## Appendix: Response of the pulse limiting current in a zinc chloride bath

**Question.** Zinc is deposited by pulses of on-time $t_1$ and period $T$. How does the limiting pulse current density $i_{pL}$ respond when $t_1$, the Nernst layer thickness $\delta$, the diffusivity $D$ or $T$ is changed alone?

**Model.** Cathodic current densities count as positive, and $x$ runs from the electrode. All current reduces zinc(II), with $n=2$. The zinc(II) species share one $D$ and move by diffusion alone; their total concentration is $c_b$ at $x=\delta$. The steady limit is $i_L=nFDc_b/\delta$.

The concentration deficit is expanded in $\cos k_jx$, with $k_j=(2j-1)\pi/(2\delta)$ and $\lambda_j=Dk_j^2$. Under a steady current density $i_p$ the deficit is $i_p(\delta-x)/(nFD)$, with amplitudes

$$A_j=\frac{i_p\delta}{nFD}\,a_j,\qquad a_j=\frac{8}{\pi^2(2j-1)^2},\qquad \sum_j a_j=1 .$$

Each amplitude relaxes towards $A_j$ during the pulse and towards zero afterwards, at rate $\lambda_j$. In the periodic state its value $u_j$ at pulse end obeys $u_j=u_je^{-\lambda_jT}+A_j(1-e^{-\lambda_jt_1})$. The surface deficit peaks at pulse end; setting it equal to $c_b$ gives

$$r\equiv\frac{i_L}{i_{pL}}=\sum_j a_j\frac{1-e^{-\lambda_jt_1}}{1-e^{-\lambda_jT}}
=1-\sum_j a_j\frac{e^{-\lambda_jt_1}-e^{-\lambda_jT}}{1-e^{-\lambda_jT}} .$$

Since $1-e^{-y}$ is increasing and concave, each quotient in the first sum lies between $t_1/T$ and 1 for $0<t_1<T$. Hence $i_L<i_{pL}<i_LT/t_1$.

**Sand limit.** For $\lambda_1T\to\infty$ the denominators become 1. With $\theta=Dt_1/\delta^2$, the derivative is $dr/d\theta=2\sum_j e^{-(2j-1)^2\pi^2\theta/4}$. As $\theta\to0$ the sum becomes an integral and the derivative approaches $1/\sqrt{\pi\theta}$. Thus $r\to2\sqrt{\theta/\pi}$ and

$$i_{pL}\to\frac{nFc_b}{2}\sqrt{\frac{\pi D}{t_1}} .$$

**Prediction by reasoning.**

- *Longer $t_1$:* depletion has more time to grow, so $i_{pL}$ falls as $t_1^{-1/2}$. Four times the on-time halves it.
- *Thinner $\delta$:* $\delta$ cancels in the Sand limit. Halving it doubles $i_L$ but leaves $i_{pL}$ unchanged.
- *Larger $D$:* supply quickens, and doubling $D$ multiplies $i_{pL}$ by $\sqrt2$.
- *Shorter $T$:* every denominator in $r$ shrinks, so $i_{pL}$ falls. The bound $i_{pL}<i_LT/t_1$ caps what remains.

**Calculation.** The conditions are $c_b=$ 500 mol m⁻³, $t_1=$ 0.5 s and $T=$ 40 s. The assumed model parameters are $D=$ 10⁻⁹ m² s⁻¹ and $\delta=$ 0.1 mm. They give $\theta=$ 0.0500, $e^{-\lambda_1T}=$ 5.2 × 10⁻⁵, $i_L=$ 0.0965 A cm⁻² and $i_{pL}=$ 0.382 A cm⁻². The second form of $r$, summed over 30 terms, gives the new values.

| Single change | Predicted factor in $i_{pL}$ | Factor from series | New $i_{pL}$ (A cm⁻²) |
|---|---|---|---|
| $t_1\to4t_1$ | 1/2 | 0.5005 | 0.191 |
| $\delta\to\delta/2$ | 1 | 1.001 | 0.383 |
| $D\to2D$ | $\sqrt2$ = 1.414 | 1.414 | 0.541 |
| $T\to$ 1 s | below 0.5046 | 0.4234 | 0.162 |

Shortening the period lowers the pulse limit but raises the mean limiting current density $(t_1/T)\,i_{pL}$ from 0.0495 $i_L$ to 0.839 $i_L$, still below $i_L$.

The pulse limit rises with the period and levels off at the Sand limit, sooner for the thinner Nernst layer. The curves show $i_{pL}$ from the series against $T$ for $\delta=$ 0.1 mm and for half that thickness, with $t_1=$ 0.5 s, $D=$ 10⁻⁹ m² s⁻¹ and $c_b=$ 500 mol m⁻³ held fixed. They lie apart at short periods and merge at long ones, where $\delta$ cancels.

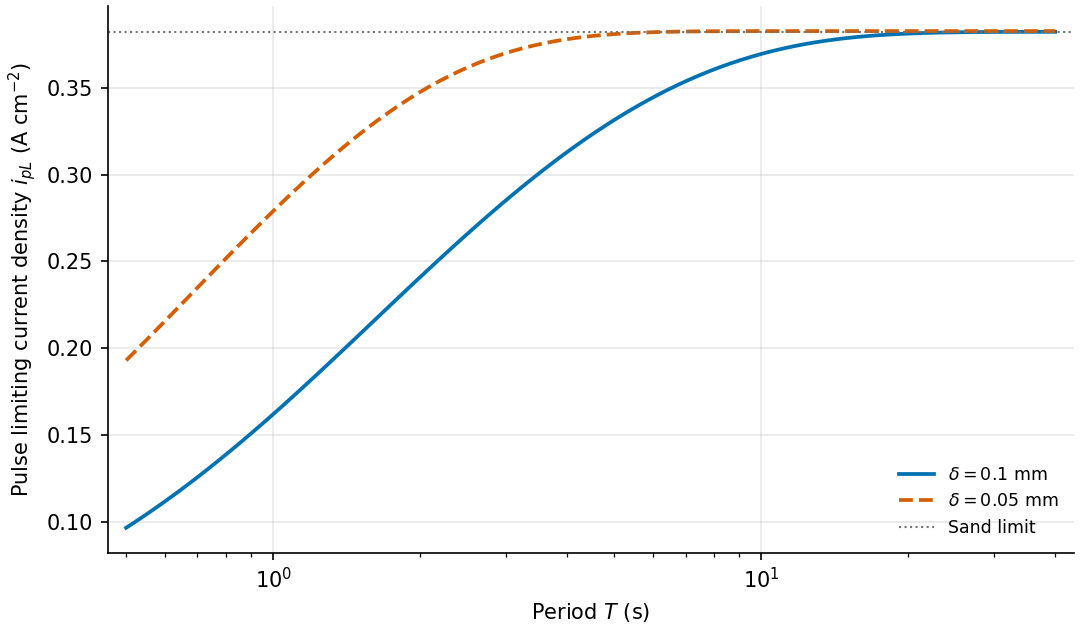

